\section*{Question: Knudsen-layer jump and net flux of an intense evaporation source}

An electron beam heats a flat aluminium melt to the uniform surface temperature $T_s$. The vapour is treated as a monatomic ideal gas of atomic mass $m$, and it leaves steadily into vacuum. Between the melt and the collision-dominated stream lies a thin plane Knudsen layer. The following premises hold throughout.

\begin{itemize}
\item The melt emits the outward half of a Maxwellian at rest, with temperature $T_s$ and saturation density $n_s$.
\item Sticking is unity: every atom that returns to the melt condenses.
\item Collisions in the layer are elastic, and the layer absorbs no beam energy.
\item At the outer edge the gas is a Maxwellian with density $n$, temperature $T$ and outward drift speed $u$.
\item Outflow into vacuum is represented by a sonic edge, $u^2=5k_BT/(3m)$.
\end{itemize}

The outward normal is $x$. The notation is
\begin{equation}
c_s=\sqrt{\frac{2k_BT_s}{m}},\quad c=\sqrt{\frac{2k_BT}{m}},\quad s=\frac{u}{c},\quad y=\frac{c}{c_s}=\sqrt{\frac{T}{T_s}},\quad N=\frac{n}{n_s}.
\end{equation}
The Mach number is $M=s\sqrt{6/5}$, so that the sonic edge has $s^2=5/6$.

Tasks: (a) state the general balances; (b) close them with the smallest trial distribution; (c) solve the model in closed form; (d) evaluate the sonic edge; (e) apply the result to a high-rate source; (f) compare the model with the general statement.

\section*{Solution}

\subsection*{(a) General balances [4 marks]}

In a steady plane layer the fluxes of atoms, normal momentum and energy are the same at the melt and at the edge. They are proportional to the integrals of $v_x f$, $v_x^2 f$ and $v_x v^2 f$ over velocity. In units of $n_sc_s$, $n_sc_s^2$ and $n_sc_s^3$, the emitted half-Maxwellian contributes
\begin{equation}
\frac{1}{2\sqrt{\pi}},\qquad \frac14,\qquad \frac{1}{\sqrt{\pi}}.
\end{equation}
Let $R_1,R_2,R_3$ be the signed contributions of the atoms that return to the melt, in the same units. The drifting Maxwellian at the edge supplies the right-hand sides of
\begin{equation}
\frac{1}{2\sqrt{\pi}}+R_1=Nys, \label{mass}
\end{equation}
\begin{equation}
\frac14+R_2=Ny^2\left(s^2+\frac12\right), \label{mom}
\end{equation}
\begin{equation}
\frac{1}{\sqrt{\pi}}+R_3=Ny^3\left(s^3+\frac52 s\right). \label{en}
\end{equation}
The emitted flux is $J_s=n_sc_s/(2\sqrt\pi)=n_s\sqrt{k_BT_s/(2\pi m)}$ and the net flux is $J=nu$. The returned fraction of the emitted atoms is therefore
\begin{equation}
r=-2\sqrt{\pi}\,R_1=1-\frac{J}{J_s}=1-2\sqrt{\pi}\,Nys. \label{ret}
\end{equation}
Equations (\ref{mass})--(\ref{ret}) hold for any distribution of the returning atoms. At given $s$ they contain five unknowns, $N,y,R_1,R_2,R_3$, in three balances. A closure has to remove two unknowns.

\subsection*{(b) The smallest closure [4 marks]}

The returning atoms at the melt are given the shape of the backward half ($v_x<0$) of the edge Maxwellian, multiplied by one free amplitude $\beta$. The unknowns are then $N$, $y$ and $\beta$, one for each balance. With $w=v_x/c$ and the transverse average $(v_y^2+v_z^2)/c^2=1$, the contributions are $R_k=\beta Ny^kF_k$, where
\begin{equation}
F_k=\frac{1}{\sqrt\pi}\int_{-\infty}^{0}g_k(w)\,e^{-(w-s)^2}\,dw,\qquad g_k=\left(w,\;w^2,\;w^3+w\right).
\end{equation}
Integration gives
\begin{equation}
F_k=\frac{\mathrm{erfc}(s)}{2}\,a_k-\frac{e^{-s^2}}{2\sqrt\pi}\,d_k, \label{half}
\end{equation}
\begin{equation}
a=\left(s,\;s^2+\frac12,\;s^3+\frac52s\right),\qquad d=\left(1,\;s,\;s^2+2\right).
\end{equation}
The vector $a$ is also the one on the right of the three balances. The whole problem is thus spanned by two vectors, $a$ and $d$.

\subsection*{(c) Closed solution [7 marks]}

Define the two coefficients
\begin{equation}
P=N\left(1-\frac{\beta}{2}\,\mathrm{erfc}(s)\right),\qquad Q=\frac{\beta N e^{-s^2}}{2\sqrt\pi}.
\end{equation}
Dividing the $k$th balance by $y^k$ turns the system into
\begin{equation}
Pa_k+Qd_k=h_k,\qquad h=\left(\frac{1}{2\sqrt\pi\,y},\;\frac{1}{4y^2},\;\frac{1}{\sqrt\pi\,y^3}\right). \label{lin}
\end{equation}

\textbf{Temperature.} Take the third row, minus $s$ times the second, minus twice the first. Both vectors drop out:
\begin{equation}
a_3-sa_2-2a_1=0,\qquad d_3-sd_2-2d_1=0.
\end{equation}
The same combination of $h$ must vanish. Multiplication by $\sqrt\pi\,y^3$ gives
\begin{equation}
y^2+\frac{\sqrt\pi\,s}{4}\,y-1=0. \label{quad}
\end{equation}
The product of the two roots is $-1$, so one root is positive:
\begin{equation}
y=\sqrt{1+\frac{\pi s^2}{64}}-\frac{\sqrt\pi\,s}{8}. \label{y}
\end{equation}

\textbf{Density and amplitude.} The second row of (\ref{lin}) minus $s$ times the first gives $P/2=h_2-sh_1$. The first row then gives $Q=h_1-sP$. Hence
\begin{equation}
P=\frac{1}{2y^2}-\frac{s}{\sqrt\pi\,y},\qquad
Q=\frac{s^2+1/2}{\sqrt\pi\,y}-\frac{s}{2y^2}.
\end{equation}
With $E=e^{s^2}\mathrm{erfc}(s)$, the definitions of $P$ and $Q$ yield
\begin{equation}
N=P+\sqrt\pi\,E\,Q,\qquad \beta=\frac{2\sqrt\pi\,e^{s^2}Q}{N}. \label{N}
\end{equation}
The returned fraction follows from $R_1=\beta NyF_1$:
\begin{equation}
r=2\sqrt\pi\,y\,Q\left(1-\sqrt\pi\,s\,E\right). \label{r}
\end{equation}

\textbf{Check.} At $s=0$ these formulas give $y=N=\beta=r=1$. This is equilibrium, in which every emitted atom is replaced by a returning one.

The closed solution (\ref{y})--(\ref{N}), with $J/J_s=2\sqrt\pi\,Nys$ from (\ref{ret}), is plotted from this equilibrium to the sonic edge; the three ratios depend on $M$ alone. The temperature and the density at the edge fall steadily, the density more strongly. The net flux rises from zero, levels off and passes a shallow maximum at $M=$ 0.879, just below the sonic edge.

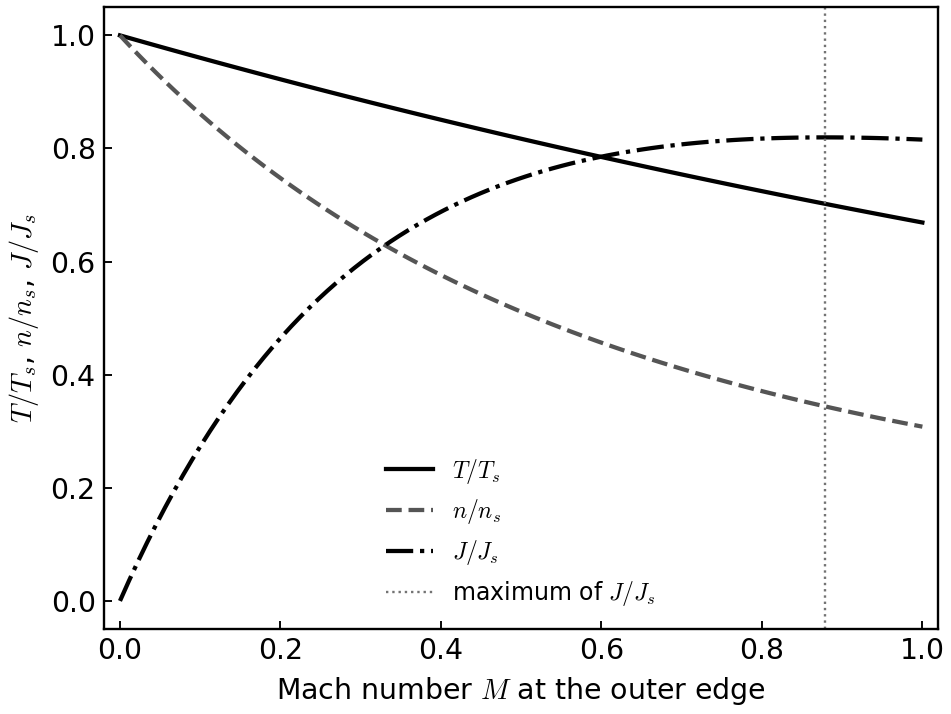

\subsection*{(d) Sonic edge [4 marks]}

With $s^2=5/6$, equation (\ref{y}) becomes
\begin{equation}
\sqrt{\frac{T}{T_s}}=\sqrt{1+\frac{5\pi}{384}}-\sqrt{\frac{5\pi}{384}}.
\end{equation}
The numerical results are:

\begin{itemize}
\item temperature ratio $T/T_s=$ 0.669;
\item density ratio $n/n_s=$ 0.308;
\item amplitude $\beta=$ 6.29;
\item net flux $J/J_s=$ 0.816;
\item returned fraction $r=$ 18.4 \%.
\end{itemize}

The amplitude shows why $\beta$ must be free. The positive root (\ref{y}) and the linear solution (\ref{N}) are unique, and at the sonic edge they give $\beta>1$. Fixing $\beta=1$ would therefore violate at least one balance.

The amplitude also locates the return. The backward flux through the edge is $r/\beta$ of the emission, which is 2.93 \%. At the melt it is $r$. The difference, 15.5 \% of the emission, is the net transfer from outward to inward motion by collisions inside the layer.

\subsection*{(e) High-rate source [4 marks]}

Take $T_s=$ 2000 K, $m=$ 27 amu and an assumed saturation pressure $p_s=n_sk_BT_s=$ 500 Pa. The fluxes and pressures below belong to this model source. The emitted mass flux is
\begin{equation}
mJ_s=p_s\sqrt{\frac{m}{2\pi k_BT_s}}.
\end{equation}
Its value is 0.254 kg\,m$^{-2}$\,s$^{-1}$. The net mass flux $mJ$ is 0.207 kg\,m$^{-2}$\,s$^{-1}$. At the edge the vapour has a temperature of 1340 K and a drift speed of 829 m/s.

The edge pressure is $p=Ny^2p_s$, or 103 Pa. The recoil pressure on the melt equals the momentum flux through the edge:
\begin{equation}
p_{\mathrm{rec}}=p+mnu^2=p\left(1+2s^2\right)=\frac83\,p.
\end{equation}
It amounts to 275 Pa, which is 0.550 of the saturation pressure.

\subsection*{(f) Comparison with the general statement [5 marks]}

The general statement consists of the three balances and $r=1-J/J_s$. The model satisfies all of them identically, because $N$, $y$ and $\beta$ were obtained from them. What the model adds is the shape of the returning distribution. The numbers in (d) are thus exact results of this closure, while (\ref{ret}) is independent of it.

The closed solution also covers slower outflow, which would be set by a back pressure:

\begin{center}
\begin{tabular}{ccccc}
$M$ & $T/T_s$ & $n/n_s$ & $\beta$ & $J/J_s$\\
\hline
0 & 1 & 1 & 1 & 0\\
1/2 & 0.817 & 0.511 & 1.39 & 0.7479\\
0.879 & 0.702 & 0.344 & 3.90 & 0.8196\\
1 & 0.669 & 0.308 & 6.29 & 0.8157
\end{tabular}
\end{center}

The third row is the maximum of $J/J_s=2\sqrt\pi\,Nys$ on $0<M\le1$, located numerically from $dJ/ds=0$. It lies below the sonic point and exceeds the sonic flux by 0.48 \%. Two quantities must therefore be kept apart:

\begin{itemize}
\item the net flux into vacuum, fixed by the sonic premise, is 0.816 $J_s$;
\item the largest net flux that the closure allows for $M\le1$ is 0.820 $J_s$.
\end{itemize}

\textbf{Final answer.} For monatomic vapour with unit sticking and a sonic edge, the half-Maxwellian closure gives $T=$ 0.67 $T_s$ and $n=$ 0.31 $n_s$. Of the emitted atoms, 18 \% return to the melt, and the net evaporation flux into vacuum is 0.82 $J_s$.